# Micro-Hall signal of a four-point probe parallel to an edge

## 1. Premises and conventions

**P1. Sheet.** A two-dimensional conductor fills the half-plane $y>0$ of the plane $z=0$; the axes are right-handed. Nothing above or below it conducts. The state is steady and is described by a single-valued potential $\Phi(x,y)$, the in-plane field $\mathbf E=-\nabla\Phi$ and the sheet current density $\mathbf K$ (current per unit width).

**P2. Magnetic field.** The flux density is $B_z\hat{\mathbf z}$, uniform and independent of the probe current.

**P3. Response.** The sheet is uniform and isotropic in its plane, and its response is local and linear:

$$\mathbf E=R_S\,\mathbf K+R_{HS}\,\hat{\mathbf z}\times\mathbf K .\tag{1}$$

This defines the sheet resistance $R_S>0$ and the sheet Hall resistance $R_{HS}$, both taken at the applied field. Their ratio $t=R_{HS}/R_S$ is the tangent of the Hall angle.

**P4. Edge.** No current crosses the line $y=0$, and $\Phi$ is continuously differentiable up to it.

**P5. Probe.** Four point contacts, pins $j=1,\dots,4$, sit at $(x_j,y_0)$ with $x_j=js$. Here $s$ is the pitch and $y_0>0$ the distance from the edge. Two pins carry the current $I$. Near each of these, $\Phi$ is a multiple of the logarithm of the distance from the pin plus a bounded remainder. The other two pins draw no current and read the local value of $\Phi$.

**P6. Infinity.** At large distance $L$ from the probe, $\Phi=O(L^{-1})$ and $|\nabla\Phi|=O(L^{-2})$.

**Four-point resistances.** Let the current enter the sheet at pin $i$ and leave at pin $j$, and let $V_k$ be the potential at pin $k$. Define

$$R_{ij,kl}=\frac{V_k-V_l}{I}.$$

| Configuration | Current in | Current out | Voltage | Resistance |
|---|---|---|---|---|
| B | 1 | 3 | $V_2-V_4$ | $R_B=R_{13,24}$ |
| B′ | 2 | 4 | $V_1-V_3$ | $R_{B'}=R_{24,13}$ |
| A | 1 | 4 | $V_2-V_3$ | $R_A=R_{14,23}$ |

B′ is B with the current pair and the voltage pair exchanged. The micro-Hall signal and the mean resistance are

$$\Delta R=R_B-R_{B'},\qquad \bar R=\tfrac12\,(R_B+R_{B'}).$$

## 2. The sheet law

**Sign of $R_{HS}$.** Take one species of carriers with charge $q=\pm e$, mass $m$, relaxation time $\tau$ and sheet density $N_s$. In the Drude model the steady drift velocity $\mathbf v$ obeys

$$\frac{m\mathbf v}{\tau}=q\,(\mathbf E+B_z\,\mathbf v\times\hat{\mathbf z}).$$

Solve for $\mathbf E$, using $\mathbf v\times\hat{\mathbf z}=-\hat{\mathbf z}\times\mathbf v$ and $\mathbf K=qN_s\mathbf v$:

$$\mathbf E=\frac{m}{q^2N_s\tau}\,\mathbf K+\frac{B_z}{qN_s}\,\hat{\mathbf z}\times\mathbf K .$$

This has the form (1). With the mobility $\mu=e\tau/m$,

$$R_S=\frac{1}{eN_s\mu},\qquad R_{HS}=\frac{B_z}{qN_s},\qquad t=\frac{q}{e}\,\mu B_z .\tag{2}$$

For electrons and $B_z>0$, $R_{HS}$ is negative. Sections 3 to 7 rest on (1) and do not need the Drude model.

**Inverse of (1).** Write (1) as $\mathbf E=R_S(\mathbf K+t\,\hat{\mathbf z}\times\mathbf K)$. For an in-plane vector, $\hat{\mathbf z}\times(\hat{\mathbf z}\times\mathbf K)=-\mathbf K$, so

$$\hat{\mathbf z}\times\mathbf E=R_S\,(\hat{\mathbf z}\times\mathbf K-t\,\mathbf K).$$

Subtract $t$ times this from $\mathbf E$. The terms in $\hat{\mathbf z}\times\mathbf K$ cancel and leave $R_S(1+t^2)\mathbf K$. Hence

$$\mathbf K=\sigma\,(\mathbf E-t\,\hat{\mathbf z}\times\mathbf E),\qquad \sigma=\frac{1}{R_S(1+t^2)} .\tag{3}$$

In components, $K_x=\sigma(E_x+tE_y)$ and $K_y=\sigma(E_y-tE_x)$.

## 3. The boundary-value problem

**Interior.** Away from the current pins, charge conservation gives $\nabla\cdot\mathbf K=0$. Since $\sigma$ and $t$ are uniform,

$$\nabla\cdot\mathbf K=-\sigma\nabla^2\Phi-\sigma t\,(\partial_x\partial_y\Phi-\partial_y\partial_x\Phi).$$

The mixed derivatives cancel, and

$$\nabla^2\Phi=0 .\tag{4}$$

**Edge.** P4 requires $K_y=0$, that is $E_y=tE_x$:

$$\partial_y\Phi=t\,\partial_x\Phi\qquad\text{at }y=0 .\tag{5}$$

**Current pin.** Let $r$ be the distance from a pin that injects $I$, and let $\ell$ be an arbitrary fixed length. By P5, $\Phi=-c_1\ln(r/\ell)$ plus a bounded remainder. The remainder is harmonic around the pin, so by the removable-singularity theorem it is harmonic at the pin too.

Draw a small circle about the pin, with outward normal $\hat{\mathbf n}$ and tangent $\hat{\mathbf u}=\hat{\mathbf z}\times\hat{\mathbf n}$. Because $(\hat{\mathbf z}\times\mathbf E)\cdot\hat{\mathbf n}=-\mathbf E\cdot\hat{\mathbf u}$, equation (3) gives

$$I=\oint\mathbf K\cdot\hat{\mathbf n}\,dl=\sigma\oint\mathbf E\cdot\hat{\mathbf n}\,dl+\sigma t\oint\mathbf E\cdot\hat{\mathbf u}\,dl .$$

The last integral vanishes because $\Phi$ is single-valued. In the first integral on the right, the logarithm contributes $(c_1/r)\,2\pi r$ and the harmonic remainder contributes zero. Thus $I=2\pi\sigma c_1$, or

$$c_1=\frac{IR_S}{2\pi}\,(1+t^2).\tag{6}$$

Equation (4) does not contain $t$, and (6) is even in $t$. The sign of the Hall resistance therefore enters the potential through the edge condition (5).

## 4. Uniqueness

Let $\psi$ be the difference of two solutions with the same currents. By (6) the logarithms cancel, so $\psi$ is harmonic in the whole half-plane. It obeys (5) and P6. Its current density is

$$\mathbf K_\psi=-\sigma\,(\nabla\psi-t\,\hat{\mathbf z}\times\nabla\psi),$$

which is free of divergence and has no component across the edge. Since $\hat{\mathbf z}\times\nabla\psi$ is perpendicular to $\nabla\psi$,

$$\nabla\cdot(\psi\mathbf K_\psi)=\mathbf K_\psi\cdot\nabla\psi=-\sigma\,|\nabla\psi|^2 .$$

Integrate over a half-disc of radius $L$ whose straight side lies on the edge, and apply the divergence theorem. The straight side contributes nothing. On the arc the integrand is $O(L^{-3})$ and the length is $\pi L$, so that contribution vanishes as $L\to\infty$. Hence the integral of $|\nabla\psi|^2$ over the sheet is zero and $\psi$ is constant. By P6 the constant is zero.

A potential that satisfies (4), (5), (6) and P6 is therefore the solution, however it was found.

## 5. Potential of one current pin

Put a source $I$ at $(a,b)$ with $b>0$. Its mirror point $(a,-b)$ lies outside the sheet. With $X=x-a$, define

$$r=\sqrt{X^2+(y-b)^2},\qquad \bar r=\sqrt{X^2+(y+b)^2},\qquad \theta=\arctan\frac{X}{y+b}.$$

The angle $\theta$ is the direction of the field point seen from the mirror point, counted from $+y$ towards $+x$.

**Trial form.** A mirror source of equal strength makes $\partial_y\Phi$ vanish on the edge while $\partial_x\Phi$ does not vanish. It violates (5) for $t\neq0$, so a further term is needed.

The functions $\ln(\bar r/\ell)$ and $\theta$ are the real and imaginary parts of $\ln w$, with $w=(y+b+iX)/\ell$. In the sheet $\operatorname{Re}w>0$, where the logarithm is analytic. Both functions are thus harmonic and single-valued there, and adding them changes neither (4) nor (6). Try

$$\Phi=-c_1\ln\frac r\ell-c_2\ln\frac{\bar r}\ell+c_3\,\theta .$$

**Derivatives on the edge.** At $y=0$, $r^2=\bar r^2=X^2+b^2\equiv\rho^2$, and:

| Function | $\partial_x$ | $\partial_y$ |
|---|---|---|
| $\ln(r/\ell)$ | $X/\rho^2$ | $-b/\rho^2$ |
| $\ln(\bar r/\ell)$ | $X/\rho^2$ | $b/\rho^2$ |
| $\theta$ | $b/\rho^2$ | $-X/\rho^2$ |

Collecting terms,

$$\partial_y\Phi=\frac{(c_1-c_2)\,b-c_3X}{\rho^2},\qquad \partial_x\Phi=\frac{c_3\,b-(c_1+c_2)\,X}{\rho^2}.$$

**Matching.** Condition (5) must hold for every $X$. The terms in $b$ and the terms in $X$ must then agree separately:

$$c_1-c_2=t\,c_3,\qquad c_3=t\,(c_1+c_2).$$

Eliminating $c_3$ gives $c_1-c_2=t^2(c_1+c_2)$. Solve for $c_2$, then for $c_3$, and insert (6):

$$c_2=\frac{1-t^2}{1+t^2}\,c_1=\frac{IR_S}{2\pi}\,(1-t^2),\qquad c_3=\frac{2t}{1+t^2}\,c_1=\frac{IR_{HS}}{\pi}.$$

The factor $1+t^2$ of the source strength cancels in $c_3$, which leaves $c_3$ linear in $R_{HS}$ and independent of $R_S$.

**Result.** The potential per unit injected current is

$$G(x,y;a,b)=-\frac{R_S}{2\pi}\left[(1+t^2)\ln\frac r\ell+(1-t^2)\ln\frac{\bar r}\ell\right]+\frac{R_{HS}}{\pi}\arctan\frac{x-a}{y+b}.\tag{7}$$

**Source and sink.** The problem is linear. For current entering at pin $i$ and leaving at pin $j$,

$$\Phi(x,y)=I\,\big[G(x,y;x_i,y_0)-G(x,y;x_j,y_0)\big].\tag{8}$$

The length $\ell$ cancels. Far away, (8) is a difference of one function at two points a fixed distance apart. The first derivatives of $G$ are $O(L^{-1})$ and the second derivatives $O(L^{-2})$, so (8) satisfies P6. By Section 4 it is the solution.

**Reciprocity.** Exchanging $(x,y)$ with $(a,b)$ in (7) leaves $r$ and $\bar r$ unchanged and reverses $\theta$. Reversing $R_{HS}$ at fixed $R_S$ has the same effect. Therefore

$$R_{kl,ij}(R_{HS})=R_{ij,kl}(-R_{HS}).\tag{9}$$

If $R_S$ is even and $R_{HS}$ odd in $B_z$, as in (2), changing from B to B′ is equivalent to reversing the magnetic field.

## 6. Four-point resistances

All pins lie on the line $y=y_0$. On this line $r=|X|$ and $\bar r=\sqrt{X^2+4y_0^2}$, so $G$ depends on the signed separation $X$ of field point and source. Split it into an even and an odd part, $G(X)=g(X)+h(X)$:

$$g(X)=-\frac{R_S}{2\pi}\left[(1+t^2)\ln\frac{|X|}{\ell}+\frac{1-t^2}{2}\ln\frac{X^2+4y_0^2}{\ell^2}\right],$$

$$h(X)=\frac{R_{HS}}{\pi}\arctan\frac{X}{2y_0}.$$

Evaluate (8) at pins $k$ and $l$ and subtract:

$$R_{ij,kl}=G(x_k-x_i)-G(x_k-x_j)-G(x_l-x_i)+G(x_l-x_j).$$

**Configuration B.** With $(i,j,k,l)=(1,3,2,4)$ the four separations are $s,\,-s,\,3s,\,s$:

$$R_B=G(s)-G(-s)-G(3s)+G(s)=g(s)-g(3s)+\big[3h(s)-h(3s)\big].$$

**Configuration B′.** With $(i,j,k,l)=(2,4,1,3)$ they are $-s,\,-3s,\,s,\,-s$:

$$R_{B'}=G(-s)-G(-3s)-G(s)+G(-s)=g(s)-g(3s)-\big[3h(s)-h(3s)\big].$$

The two resistances differ in the sign of the odd part, in agreement with (9).

**Difference.** The even parts cancel, and $\Delta R=2\,[3h(s)-h(3s)]$:

$$\boxed{\;R_B-R_{B'}=\frac{2R_{HS}}{\pi}\left[3\arctan\frac{s}{2y_0}-\arctan\frac{3s}{2y_0}\right]\;}\tag{10}$$

No expansion in $t$ was made. Under P1 to P6, equation (10) holds for any Hall angle: the signal is linear in $R_{HS}$ and does not contain $R_S$. Its sign belongs to the conventions of Section 1. Numbering the pins in the opposite direction reverses every separation, and with it the sign of $\Delta R$.

**Mean.** The odd parts cancel in the sum, and $\bar R=g(s)-g(3s)$. With $\eta=y_0/s$,

$$\bar R=\frac{R_S}{2\pi}\Big[(1+t^2)\,\Lambda_1+(1-t^2)\,\Lambda_2\Big],\qquad \Lambda_1=\ln3,\qquad \Lambda_2=\frac12\ln\frac{9+4\eta^2}{1+4\eta^2}.\tag{11}$$

The fraction in $\Lambda_2$ equals $1+8/(1+4\eta^2)$ and lies between 1 and 9, so $0<\Lambda_2<\Lambda_1$. At the edge $\Lambda_2\to\Lambda_1$ and $\bar R\to R_S\ln3/\pi$. Far from it $\Lambda_2\to0$ and $\bar R\to R_S(1+t^2)\ln3/(2\pi)$.

**Configuration A.** The separations are $s,\,-2s,\,2s,\,-s$:

$$R_A=G(s)-G(-2s)-G(2s)+G(-s)=2\,\big[g(s)-g(2s)\big].$$

The odd part drops out. This configuration has no term odd in $R_{HS}$ at any distance from the edge.

## 7. Dependence on the distance from the edge

Write (10) as

$$\Delta R=R_{HS}\,f(\eta),\qquad f(\eta)=\frac2\pi\left[3\arctan\frac1{2\eta}-\arctan\frac3{2\eta}\right].\tag{12}$$

Pitch and distance enter through their ratio $\eta$.

**Monotonic decay.** For constant $n$, the derivative of $\arctan(n/2\eta)$ is $-2n/(4\eta^2+n^2)$. Hence

$$f'(\eta)=\frac2\pi\left[\frac{6}{4\eta^2+9}-\frac{6}{4\eta^2+1}\right]=-\frac{96}{\pi\,(4\eta^2+1)(4\eta^2+9)}<0 .\tag{13}$$

Both arctangents in (12) vanish as $\eta\to\infty$. So $f$ decreases to zero and is positive throughout, and $\Delta R$ has the sign of $R_{HS}$ at every distance.

**Near the edge.** For $v>0$, $\arctan(1/v)=\pi/2-\arctan v$. This turns (12) into

$$f(\eta)=2-\frac2\pi\left[3\arctan2\eta-\arctan\frac{2\eta}{3}\right]=2-\frac{32}{3\pi}\,\eta+O(\eta^3),$$

where the linear coefficient follows from $6-\tfrac23=\tfrac{16}{3}$. Therefore

$$\Delta R\to2R_{HS}\qquad(y_0\to0).\tag{14}$$

The signal has half its edge value where $f=1$. By (13) this equation has one root, which is $\eta_{1/2}$ = 0.341.

**Origin of the factor 2.** For a source on the edge, $b\to0$ and $\bar r=r$, and (7) gives

$$\Phi=-\frac{IR_S}{\pi}\ln\frac r\ell+\frac{IR_{HS}}{\pi}\,\theta .$$

Along the edge, $\theta=-\pi/2$ for $x<a$ and $\theta=+\pi/2$ for $x>a$. Going towards $+x$, the Hall part of the potential thus steps up by $IR_{HS}$ at a source and down by the same amount at a sink.

In B the sink, pin 3, lies between the voltage pins 2 and 4, and adds $+IR_{HS}$ to $V_2-V_4$. In B′ the source, pin 2, lies between the voltage pins 1 and 3, and adds $-IR_{HS}$ to $V_1-V_3$. The difference of the two resistances is $2R_{HS}$, as in (14).

**Far from the edge.** Put $v=1/(2\eta)$. The arctangent series of both terms converge for $3v<1$, that is for $\eta>3/2$:

$$3\arctan v-\arctan3v=\left(3v-v^3+\tfrac35v^5\right)-\left(3v-9v^3+\tfrac{243}{5}v^5\right)+O(v^7)=8v^3-48v^5+O(v^7).$$

The linear terms cancel. Since $8v^3=\eta^{-3}$ and $48v^5=\tfrac32\eta^{-5}$,

$$\Delta R=\frac{2R_{HS}}{\pi}\left(\frac{s}{y_0}\right)^3\left[1-\frac32\left(\frac{s}{y_0}\right)^2+O\!\left(\frac{s^4}{y_0^4}\right)\right].\tag{15}$$

The leading term is also an upper bound on the magnitude. By (13), $-f'(\eta)<6/(\pi\eta^4)$, and integration from $\eta$ to infinity gives

$$f(\eta)<\frac{2}{\pi\eta^3}.\tag{16}$$

A single bend in $f=\Delta R/R_{HS}$, plotted against $\eta$ on logarithmic axes, joins the plateau at the edge value 2 to the cubic decay far from the edge. The signal has already halved at $\eta_{1/2}$ = 0.341, while the cubic law $2/(\pi\eta^3)$ lies above $f$ everywhere and comes close to it only when the probe is a few pitches from the edge. The curves are the same for every Hall angle.

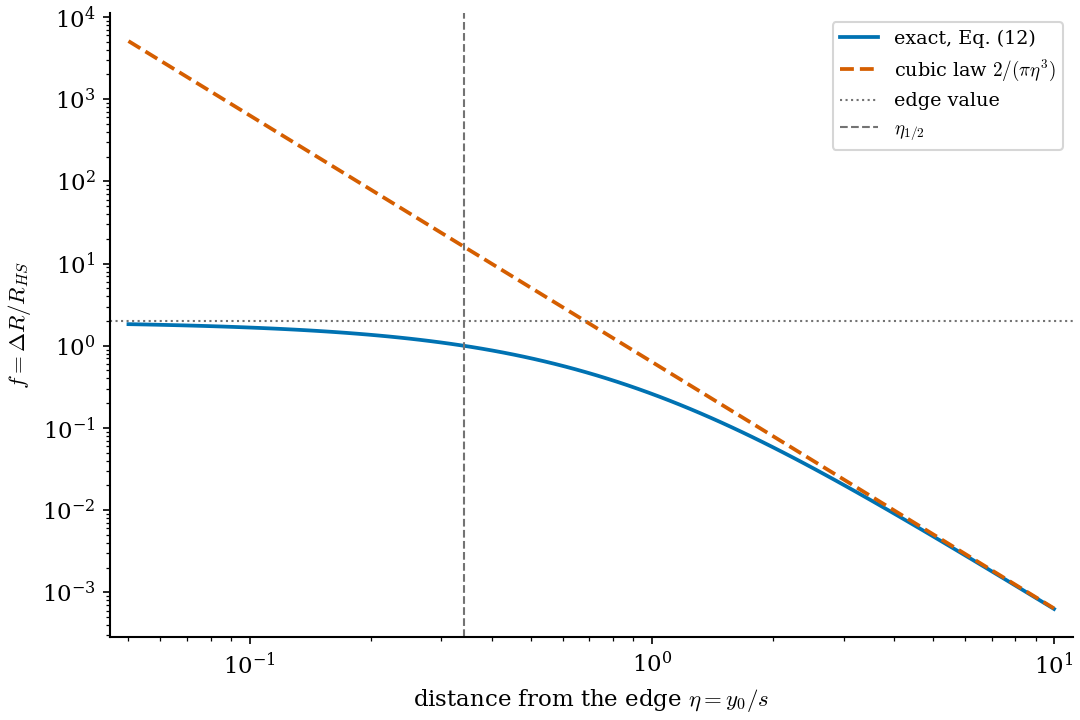

## 8. From the two resistances to the sheet parameters

Let $R_B$, $R_{B'}$ and $\eta$ be known. Equation (12) gives

$$R_{HS}=\frac{\Delta R}{f(\eta)} .\tag{17}$$

Insert $t=R_{HS}/R_S$ in (11) and multiply by $2\pi R_S$:

$$(\Lambda_1+\Lambda_2)\,R_S^2-2\pi\bar R\,R_S+(\Lambda_1-\Lambda_2)\,R_{HS}^2=0 .$$

The product of the two roots is $R_{HS}^2(\Lambda_1-\Lambda_2)/(\Lambda_1+\Lambda_2)$, which is smaller than $R_{HS}^2$ in a nonzero field. For $|t|\le1$ the true $R_S^2$ exceeds this product, so the true $R_S$ is the larger root:

$$R_S=\frac{\pi\bar R+\sqrt{\pi^2\bar R^2-(\Lambda_1^2-\Lambda_2^2)\,R_{HS}^2}}{\Lambda_1+\Lambda_2}.\tag{18}$$

For the single carrier species of (2), the sign of $R_{HS}/B_z$ is the sign of the charge, and

$$N_s=\frac{|B_z|}{e\,|R_{HS}|},\qquad \mu=\frac{|R_{HS}|}{R_S\,|B_z|}.\tag{19}$$

**Error in the distance.** Suppose the data are evaluated with $y_0$ while the true distance is $y_0+\delta y$. The measured signal is then $R_{HS}\,f(\eta+\delta y/s)$, and (17) divides it by $f(\eta)$. By (19) the inferred density obeys

$$\frac{N_s^{\text{inferred}}}{N_s}=\frac{f(\eta)}{f(\eta+\delta y/s)} .\tag{20}$$

Since $f$ decreases, a probe that is farther from the edge than supposed yields too high a density.

## 9. Numerical illustration: an InGaAs channel on InP

Model a thin InGaAs channel layer on InP as a Drude sheet of electrons obeying P1 to P6. The InP is taken as an insulator and the boundary of the layer as a straight insulating edge. The sheet density $N_s$ = 2 × 10¹² cm⁻² and the mobility $\mu$ = 6000 cm²/(V s) are assumed parameters, so the results below are those of the model.

The probe has pitch $s$ = 15 µm and stands at $y_0$ = 4 µm. The current is $I$ = 100 µA and the field is $B_z$ = 0.5 T.

**Sheet parameters.** Equation (2) with $q=-e$ gives $R_S$ = 520 Ω, $R_{HS}$ = −156 Ω and $t$ = −0.300.

**Geometry.** Here $\eta$ = 0.267, so that $f$ = 1.176 and $\Lambda_2$ = 0.989.

**Signal.** Equations (10) and (11) give $\Delta R$ = -183.5 Ω and $\bar R$ = 173.6 Ω. The two configurations read

- $R_B=\bar R+\Delta R/2$ = 81.9 Ω,
- $R_{B'}=\bar R-\Delta R/2$ = 265.4 Ω.

The two voltages differ by $I\,\Delta R$ = −18.4 mV. As $|t|<1$, equations (17) to (19) apply to these readings and return the assumed density and mobility.

**Other distances.** The same probe on the same sheet gives:

| $y_0$ (µm) | $f$ | $2/(\pi\eta^3)$ | $\Delta R$ (Ω) | $\bar R$ (Ω) |
|---|---|---|---|---|
| limit 0 | 2 | diverges | −312 | 182 |
| 4 | 1.18 | 33.6 | −184 | 174 |
| 15 | 0.260 | 0.637 | −40.5 | 135 |
| 30 | 0.0582 | 0.0796 | −9.08 | 114 |
| 60 | 0.00910 | 0.00995 | −1.42 | 104 |

The signal falls to half its edge value at $y_0=\eta_{1/2}\,s$ = 5.11 µm. The cubic law lies above $f$ in each row, as (16) requires; at 60 µm it exceeds $f$ by 9.3 %.

**Placement.** If the probe meant to stand at 4 µm is in fact 0.2 µm farther from the edge, (20) gives an inferred sheet density that is too high by 3.0 %.